# The orbital transformation: energy minimisation in a linear space

## Premises and problem

1. The basis consists of $M$ real functions with a symmetric, positive definite overlap matrix $S$. There are $N<M$ real, doubly occupied orbitals, whose coefficients are the columns of the $M\times N$ matrix $C$. They are orthonormal when

$$C^TSC=I. \tag{1}$$

2. The energy $E$ is a continuously differentiable function of the density matrix $\rho=2CC^T$. Its derivative is the symmetric Fock or Kohn–Sham matrix $F$, so that $\delta E=\operatorname{tr}(F\,\delta\rho)$.
3. A reference $C_0$ that satisfies (1) is given and held fixed.
4. The gradient $G$ with respect to $C$ is defined by $\delta E=\operatorname{tr}(G^T\delta C)$. The symbol $\circ$ denotes the entrywise product of matrices, and $\operatorname{sinc}u=\sin u/u$ with $\operatorname{sinc}0=1$.

Inserting $\delta\rho=2(\delta C\,C^T+C\,\delta C^T)$ in premise 2 gives

$$G=4FC. \tag{2}$$

For an orthogonal $N\times N$ matrix $Q$, the matrices $C$ and $CQ$ have the same $\rho$ and hence the same energy.

**Problem.** Consider

$$C(X)=C_0\cos U+X\,U^{-1}\sin U,\qquad U=(X^TSX)^{1/2}, \tag{3}$$

where the $M\times N$ matrix $X$ obeys the linear constraint

$$X^TSC_0=0. \tag{4}$$

Show that (3) is well defined, satisfies (1) and reaches every occupied subspace. Find the gradient of $\mathcal E(X)=E(C(X))$, a descent direction that preserves (4), and the cost of evaluating them. Apply the results to a box of water molecules.

## (a) The matrix functions

Put $A=X^TSX$. This $N\times N$ matrix is symmetric. It is positive semidefinite because $y^TAy=(Xy)^TS(Xy)\ge0$ for every vector $y$. By the spectral theorem,

$$A=R\,\operatorname{diag}(\lambda_1,\dots,\lambda_N)\,R^T,\qquad R^TR=I,\qquad \lambda_i=\theta_i^2, \tag{5}$$

where the $\theta_i\ge0$ are the eigenvalues of $U$. Define two scalar functions by their power series:

$$c(z)=\cos\sqrt z=\sum_{k=0}^\infty\frac{(-z)^k}{(2k)!},\qquad s(z)=\frac{\sin\sqrt z}{\sqrt z}=\sum_{k=0}^\infty\frac{(-z)^k}{(2k+1)!}. \tag{6}$$

Both series converge for every $z$ by the ratio test, and they contain integer powers of $z$ alone. Equation (3) is to be read as

$$C(X)=C_0\,c(A)+X\,s(A). \tag{7}$$

This form contains neither a square root nor an inverse. It is therefore defined, and infinitely differentiable in $X$, also where $U$ is singular. In particular $C(0)=C_0$. The matrices are evaluated as $f(A)=R\operatorname{diag}(f(\lambda_i))R^T$ for $f=c,s$. They are symmetric, and they commute with each other and with $A$ because all three are diagonal in the same basis.

## (b) Orthonormality

Multiply out the overlap of the orbitals (7), writing $c$ and $s$ for $c(A)$ and $s(A)$:

$$C^TSC=c\,(C_0^TSC_0)\,c+c\,(C_0^TSX)\,s+s\,(X^TSC_0)\,c+s\,(X^TSX)\,s.$$

The first bracket is $I$ by premise 3. The second and third vanish by (4) and its transpose. The fourth is $A$. Hence

$$C^TSC=c^2+A\,s^2=R\,\operatorname{diag}(\cos^2\theta_i+\sin^2\theta_i)\,R^T=I. \tag{8}$$

No bound on the size of $X$ was used. For comparison, the same expansion for the linear update $C_0+X$ gives the overlap $I+A$, which violates (1) for every nonzero $X$.

The transformation can also be written as an exponential. Define the $M\times M$ matrix

$$\Omega=XC_0^TS-C_0X^TS.$$

Premise 3 and (4) give $\Omega C_0=X$ and $\Omega X=-C_0A$. By induction, $\Omega^{2k}C_0=C_0(-A)^k$ and $\Omega^{2k+1}C_0=X(-A)^k$. Summing the even and odd terms of the exponential series separately reproduces the two series (6):

$$e^{\Omega}C_0=C_0\,c(A)+X\,s(A)=C(X). \tag{9}$$

Thus (7) gives the action of an $M\times M$ exponential on $C_0$ through functions of an $N\times N$ matrix.

## (c) The linear space and what it covers

Equation (4) is linear and homogeneous, so its solutions form a vector space $\mathcal X$. The matrix $SC_0$ has rank $N$, since $C_0^TSC_0=I$. Each of the $N$ columns of $X$ therefore obeys $N$ independent conditions, and

$$\dim\mathcal X=N(M-N). \tag{10}$$

Define

$$P=I-C_0C_0^TS. \tag{11}$$

Premise 3 gives $P^2=P$ and $C_0^TSP=0$, so $P\Xi$ lies in $\mathcal X$ for any $M\times N$ matrix $\Xi$. Conversely $PX=X$ for $X$ in $\mathcal X$. Hence $P$ projects onto $\mathcal X$.

**Claim.** For every $C_1$ that satisfies (1) there are an $X$ in $\mathcal X$ and an orthogonal $Q$ with $C(X)=C_1Q$.

*Step 1.* Take the singular value decomposition $C_0^TSC_1=Q_1\Sigma Q_2^T$ and choose $Q=Q_2Q_1^T$. Then $C_0^TSC_1Q=Q_1\Sigma Q_1^T$, and (11) splits the rotated orbitals into

$$C_1Q=C_0\,Q_1\Sigma Q_1^T+C_\perp,\qquad C_\perp=PC_1Q.$$

*Step 2.* The left side is orthonormal and $C_\perp$ lies in $\mathcal X$, so

$$C_\perp^TSC_\perp=Q_1(I-\Sigma^2)Q_1^T.$$

This matrix is positive semidefinite, so the singular values lie between 0 and 1. We may write $\Sigma=\cos\Theta$, with a diagonal $\Theta$ whose entries lie in $[0,\pi/2]$.

*Step 3.* On this interval the function $\operatorname{sinc}$ is positive, so we can define

$$X=C_\perp\,Q_1(\operatorname{sinc}\Theta)^{-1}Q_1^T.$$

This matrix lies in $\mathcal X$, and Step 2 gives $A=Q_1\Theta^2Q_1^T$. It follows that $c(A)=Q_1\Sigma Q_1^T$ and $X\,s(A)=C_\perp$. By Step 1, $C(X)=C_1Q$, which proves the claim.

The matrices that satisfy (1) form a closed, bounded set, on which the continuous function $E$ attains a minimum. By (8) every $C(X)$ belongs to this set, and by the claim every energy on the set is attained by some $C(X)$. Therefore

$$\min_{C^TSC=I}E(C)=\min_{X\in\mathcal X}\mathcal E(X). \tag{12}$$

The quadratic constraint (1) has been replaced by the linear constraint (4).

## (d) The derivative of a matrix function

A variation $\delta A$ need not commute with $A$, so the order of factors must be kept. For a power, the product rule gives

$$\delta(A^k)=\sum_{m=0}^{k-1}A^m\,\delta A\,A^{k-1-m}.$$

In the eigenbasis (5), the factor on the left supplies $\lambda_i^m$ and the factor on the right supplies $\lambda_j^{k-1-m}$:

$$\big[R^T\delta(A^k)R\big]_{ij}=\big[R^T\delta A\,R\big]_{ij}\sum_{m=0}^{k-1}\lambda_i^m\lambda_j^{k-1-m}.$$

The geometric sum equals $(\lambda_i^k-\lambda_j^k)/(\lambda_i-\lambda_j)$ for distinct eigenvalues and $k\lambda_i^{k-1}$ for equal ones.

Now let $f(z)=\sum_kf_kz^k$ be either series in (6). In the spectral norm, the variation of its $k$th term is bounded by $k|f_k|\,\|A\|^{k-1}\|\delta A\|$. The sum of these bounds converges uniformly for bounded $A$, which justifies differentiation term by term. The result is the Daleckii–Krein formula

$$\delta f(A)=R\,\big[(R^T\delta A\,R)\circ D^f\big]\,R^T, \tag{13}$$

with the symmetric matrix of divided differences

$$D^f_{ij}=\begin{cases}\dfrac{f(\lambda_i)-f(\lambda_j)}{\lambda_i-\lambda_j},&\lambda_i\ne\lambda_j,\\[2ex] f'(\lambda_i),&\lambda_i=\lambda_j.\end{cases} \tag{14}$$

The difference of eigenvalues can be divided out. Put $p=(\theta_i+\theta_j)/2$ and $q=(\theta_i-\theta_j)/2$, so that $\lambda_i-\lambda_j=4pq$. The addition theorems give

$$\cos\theta_i-\cos\theta_j=-2\sin p\,\sin q,$$

$$\theta_j\sin\theta_i-\theta_i\sin\theta_j=2p\cos p\,\sin q-2q\sin p\,\cos q.$$

Divide the first line by $4pq$ and the second by $4pq\,\theta_i\theta_j$:

$$D^c_{ij}=-\tfrac12\operatorname{sinc}p\,\operatorname{sinc}q,\qquad D^s_{ij}=\frac{\cos p\,\operatorname{sinc}q-\operatorname{sinc}p\,\cos q}{2\theta_i\theta_j}. \tag{15}$$

The second expression requires $\theta_i\theta_j\ne0$. Setting $q=0$ gives the values for equal eigenvalues:

$$c'(\theta^2)=-\tfrac12\operatorname{sinc}\theta,\qquad s'(\theta^2)=\frac{\cos\theta-\operatorname{sinc}\theta}{2\theta^2}. \tag{16}$$

If $\theta_j=0<\theta_i$, equation (14) gives $D^s_{ij}=(\operatorname{sinc}\theta_i-1)/\theta_i^2$. If both angles vanish, the series (6) give $c'(0)=-1/2$ and $s'(0)=-1/6$. All entries are thus finite for degenerate and for zero eigenvalues.

## (e) The gradient

Expression (7) is defined for every $M\times N$ matrix $X$. We may therefore differentiate it freely and restrict $\delta X$ to $\mathcal X$ afterwards. The product rule gives

$$\delta C=\delta X\,s(A)+C_0\,\delta c(A)+X\,\delta s(A).$$

Introduce the $N\times N$ matrices $B_c=G^TC_0$ and $B_s=G^TX$, with $G$ evaluated at $C(X)$. Then

$$\delta\mathcal E=\operatorname{tr}\big[G^T\delta X\,s(A)\big]+\operatorname{tr}\big[B_c\,\delta c(A)\big]+\operatorname{tr}\big[B_s\,\delta s(A)\big]. \tag{17}$$

*Step 1: move the divided differences onto the known factor.* Write a tilde for the transformation $\tilde B=R^TBR$. By (13) and the symmetry of $D^f$,

$$\operatorname{tr}\big[B\,\delta f(A)\big]=\sum_{ij}\tilde B_{ji}\,D^f_{ij}\,\widetilde{\delta A}_{ij}=\operatorname{tr}\big[R(\tilde B\circ D^f)R^T\,\delta A\big].$$

The last two terms of (17) therefore add up to $\operatorname{tr}(K\,\delta A)$, where

$$K=R\,\big[(R^TB_cR)\circ D^c+(R^TB_sR)\circ D^s\big]\,R^T. \tag{18}$$

*Step 2: express $\delta A$ through $\delta X$.* We have $\delta A=\delta X^TSX+X^TS\,\delta X$. A trace is unchanged by cyclic permutation and by transposition, so

$$\operatorname{tr}(K\,\delta A)=\operatorname{tr}\big[\delta X^TSX\,K\big]+\operatorname{tr}\big[\delta X^TSX\,K^T\big].$$

*Step 3: collect the terms.* Since $s(A)$ is symmetric, the first term of (17) equals $\operatorname{tr}[\delta X^TG\,s(A)]$. Hence $\delta\mathcal E=\operatorname{tr}(\Gamma^T\delta X)$, with

$$\boxed{\;\Gamma=G\,s(A)+SX\,(K+K^T),\qquad G=4FC(X).\;} \tag{19}$$

The matrix functions and divided differences in (19) all come from the single $N\times N$ eigenproblem (5).

## (f) Descent and stationary points

The allowed variations are $\delta X=P\,\Xi$ with arbitrary $\Xi$, and for them $\delta\mathcal E=\operatorname{tr}[(P^T\Gamma)^T\Xi]$. A point is therefore stationary in $\mathcal X$ precisely when $P^T\Gamma=0$.

Let $T$ be a symmetric, positive definite $M\times M$ preconditioner, and define

$$\Delta=-P\,T\,P^T\Gamma. \tag{20}$$

The leading factor $P$ places $\Delta$ in $\mathcal X$. The slope along this direction is

$$\frac{d}{d\alpha}\mathcal E(X+\alpha\Delta)\Big|_{\alpha=0}=-\operatorname{tr}\big[(P^T\Gamma)^T\,T\,(P^T\Gamma)\big], \tag{21}$$

which is negative unless the point is stationary. Because $\mathcal X$ is a vector space, every linear combination of iterates and search directions obeys (4). By (8), a line search or an extrapolation built from such combinations yields orthonormal orbitals without a separate orthogonalisation.

At $X=0$ we have $s(A)=I$ and $SX=0$, so $\Gamma=G$. With (2) and (11), the condition $P^T\Gamma=0$ becomes

$$FC_0=SC_0\,(C_0^TFC_0). \tag{22}$$

Rotating the orbitals with the orthogonal matrix that diagonalises $C_0^TFC_0$ turns (22) into the self-consistent field equations $FC=SC\varepsilon$, with diagonal $\varepsilon$.

The same conclusion holds at a stationary point $X\ne0$, provided every $\theta_i<\pi/2$. To prove it, we invert the parametrisation. For an orthonormal $C$ with invertible $C_0^TSC$, define

$$W=C\,(C_0^TSC)^{-1}-C_0,\qquad J=W^TSW,\qquad X=W\,a(J), \tag{23}$$

where $a(z)=\arctan\sqrt z/\sqrt z$, with $a(0)=1$, is analytic on $z\ge0$. Since $C_0^TSW=0$, this $X$ lies in $\mathcal X$. It has $U=\arctan\sqrt J$, and (7) becomes $C(X)=(C_0+W)\cos U$. These orbitals span the same space as $C$ and so have the same energy.

Conversely, start from an $X$ with every $\theta_i<\pi/2$. Then $C_0^TSC(X)=\cos U$ is invertible, $W=X\,s(A)\,c(A)^{-1}$ and $J=\tan^2U$, so (23) returns that same $X$.

Every differentiable curve of orthonormal orbitals through $C(X)$ thus corresponds, near that point, to a differentiable curve in $\mathcal X$ through $X$ with the same energies. If $X$ is stationary, the energy has zero slope along all these curves. They include the curves generated by (7) with $C(X)$ as the reference, so (22) holds with $C(X)$ in place of $C_0$.

## (g) The cost

Count $2n_1n_2n_3$ floating-point operations for the product of an $n_1\times n_2$ and an $n_2\times n_3$ matrix, without using symmetry. Entrywise operations, of order $MN$, are left out of the count. Let $Y_0=SC_0$ be stored, and take $Y=SX$ and $G$ as available for the moment. The products that cost $2MN^2$ each are:

| Quantity | Products | Number |
|---|---|---|
| $A$ | $X^TY$ | 1 |
| $C(X)$ | $C_0\,c(A)$ and $X\,s(A)$ | 2 |
| $B_c$, $B_s$ | $G^TC_0$ and $G^TX$ | 2 |
| $\Gamma$ | $G\,s(A)$ and $Y(K+K^T)$ | 2 |
| $P^T\Gamma$ | $\Gamma-Y_0(C_0^T\Gamma)$ | 2 |
| $P\Xi$, with $\Xi=TP^T\Gamma$ | $\Xi-C_0(Y_0^T\Xi)$ | 2 |

There are eleven in all, and $P$ is never formed as an $M\times M$ matrix. In addition there are eight products of $N\times N$ matrices: two to assemble $c(A)$ and $s(A)$, four to transform $B_c$ and $B_s$, and two to transform back in (18). The total is

$$n_{\rm op}=22\,MN^2+16\,N^3, \tag{24}$$

plus the $O(N^3)$ diagonalisation (5). Since $N<M$, the transformation, its gradient and the projections cost $O(MN^2)$.

The products $SX$ and $FC$ are additional. They cost $4M^2N$ together if $S$ and $F$ are dense. If both have at most $m$ nonzero entries per row, they cost at most $4mMN$, which stays within $O(MN^2)$ when $m=O(N)$. Applying $T$ and constructing $\rho$ and $F$ are separate costs, not contained in (24).

## (h) Illustration: 64 water molecules in a periodic box

**Sizes and cost.** Take real orbitals at zero wave vector. Assume 8 valence electrons per molecule and a polarised double-zeta basis with an assumed 13 functions on each O atom and 5 on each H atom. Then $N$ = 256 and $M$ = 1472. By (10), the search space has 311296 dimensions.

The two terms of (24) are 2.12 × 10⁹ and 2.68 × 10⁸ operations, and the matrix to be diagonalised has order 256. Dense products $SX$ and $FC$ add 2.22 × 10⁹ operations. This is $2M/(11N)$ = 1.05 times the first term of (24), so at this size the two dense products cost more than the eleven tabulated ones.

**Model energy.** Let the columns of $V$ be orthonormal virtual orbitals that complete $C_0$, so that $V^TSV=I$, $V^TSC_0=0$ and $C_0C_0^T+VV^T=S^{-1}$. Every $X$ in $\mathcal X$ is then $X=VZ$. It follows that $A=Z^TZ$ and that the gradient with respect to $Z$ is $V^T\Gamma$.

Assume $E=\operatorname{tr}(\rho F)$ with a fixed $F$ and identical, uncoupled molecules. In each molecule, two occupied and two virtual orbitals form an active block. The other orbitals are eigenvectors of $F$ and are left unrotated. The assumed matrix elements of $F$ in the active block are:

- diagonal elements −10 eV and −6 eV for the occupied orbitals;
- diagonal elements 2 eV and 5 eV for the virtual orbitals;
- −1 eV between each occupied and each virtual orbital, and zero for the other off-diagonal elements.

The energies and gradients below are those of this model. Evaluate them at the point where each molecule has $Z_{11}$ = 0.4, $Z_{12}$ = 0.2, $Z_{21}$ = 0.1 and $Z_{22}$ = 0.3, the first index labelling the virtual orbital.

**Matrix functions.** The matrix $A$ of the box has the eigenvalues $\lambda_1$ = 0.2618 and $\lambda_2$ = 0.03820, each 64 times, and the eigenvalue zero 128 times. Hence $U$ is singular, and the form (7) applies. The nonzero angles are $\theta_1$ = 0.5117 and $\theta_2$ = 0.1954, both below $\pi/2$. The linear update $C_0+X$ would give an overlap eigenvalue as large as 1.262, whereas by (8) all overlap eigenvalues of $C(X)$ equal 1.

The calculation separates into identical blocks, one per molecule. Equations (15) and (16) give:

| $ij$ | $D^c_{ij}$ | $D^s_{ij}$ |
|---|---|---|
| 11 | -0.47847 | -0.16234 |
| 12 and 21 | -0.48761 | -0.16418 |
| 22 | -0.49682 | -0.16603 |

**Gradient.** The next table lists the two terms of (19), multiplied by $V^T$, and their sum, all in eV. The last column is an independent evaluation: the central difference of the energy with step 0.00001 in one element of $Z$, using the exponential form (9).

| Element | $V^TG\,s(A)$ | $Z(K+K^T)$ | $V^T\Gamma$ | Central difference |
|---|---|---|---|---|
| 11 | -0.3238 | 14.9988 | 14.6750 | 14.6750 |
| 12 | -1.9723 | 4.6781 | 2.7058 | 2.7058 |
| 21 | -1.6129 | 3.7025 | 2.0896 | 2.0896 |
| 22 | 2.2849 | 7.1114 | 9.3963 | 9.3963 |

**One descent step.** Choose $T=S^{-1}$. Then $PTP^T=S^{-1}-C_0C_0^T=VV^T$, and the step $X\to X+\alpha\Delta$ along (20) becomes $Z\to Z-\alpha V^T\Gamma$.

By Ky Fan's theorem, the least energy of an active block is twice the sum of the two lowest eigenvalues of its $4\times4$ matrix, here -32.708 eV. The block energy at the starting point is -29.087 eV. One step with $\alpha$ = 0.02 eV$^{-1}$ lowers it to -32.662 eV. For the whole box, the energy above the minimum of the active blocks falls from 232 eV to 2.95 eV. The new point lies in $\mathcal X$, so its 256 orbitals are orthonormal by (8).

Compared with its tangent at $\alpha=0$, whose slope (21) is −315 eV$^2$ per block, the block energy along $X+\alpha\Delta$ bends upward and passes through a minimum close to the step $\alpha$ = 0.02 eV$^{-1}$. The starting point and the direction $\Delta$, with $T=S^{-1}$, are held fixed in the plot. Because the orbitals are orthonormal for every $\alpha$, the energy never falls below the least value of -32.708 eV, although the tangent does.

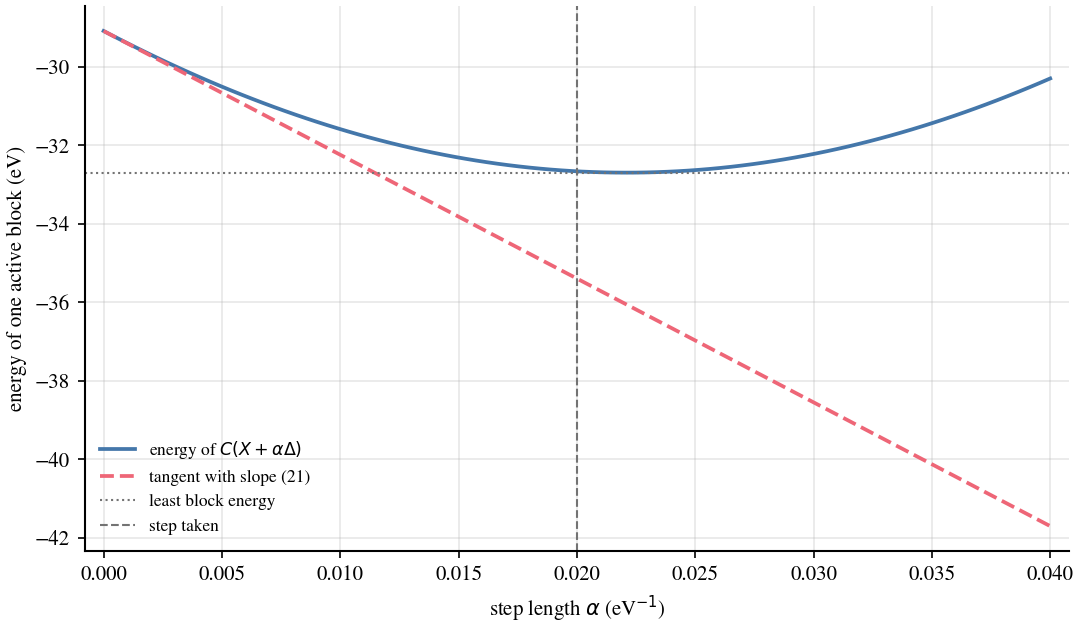

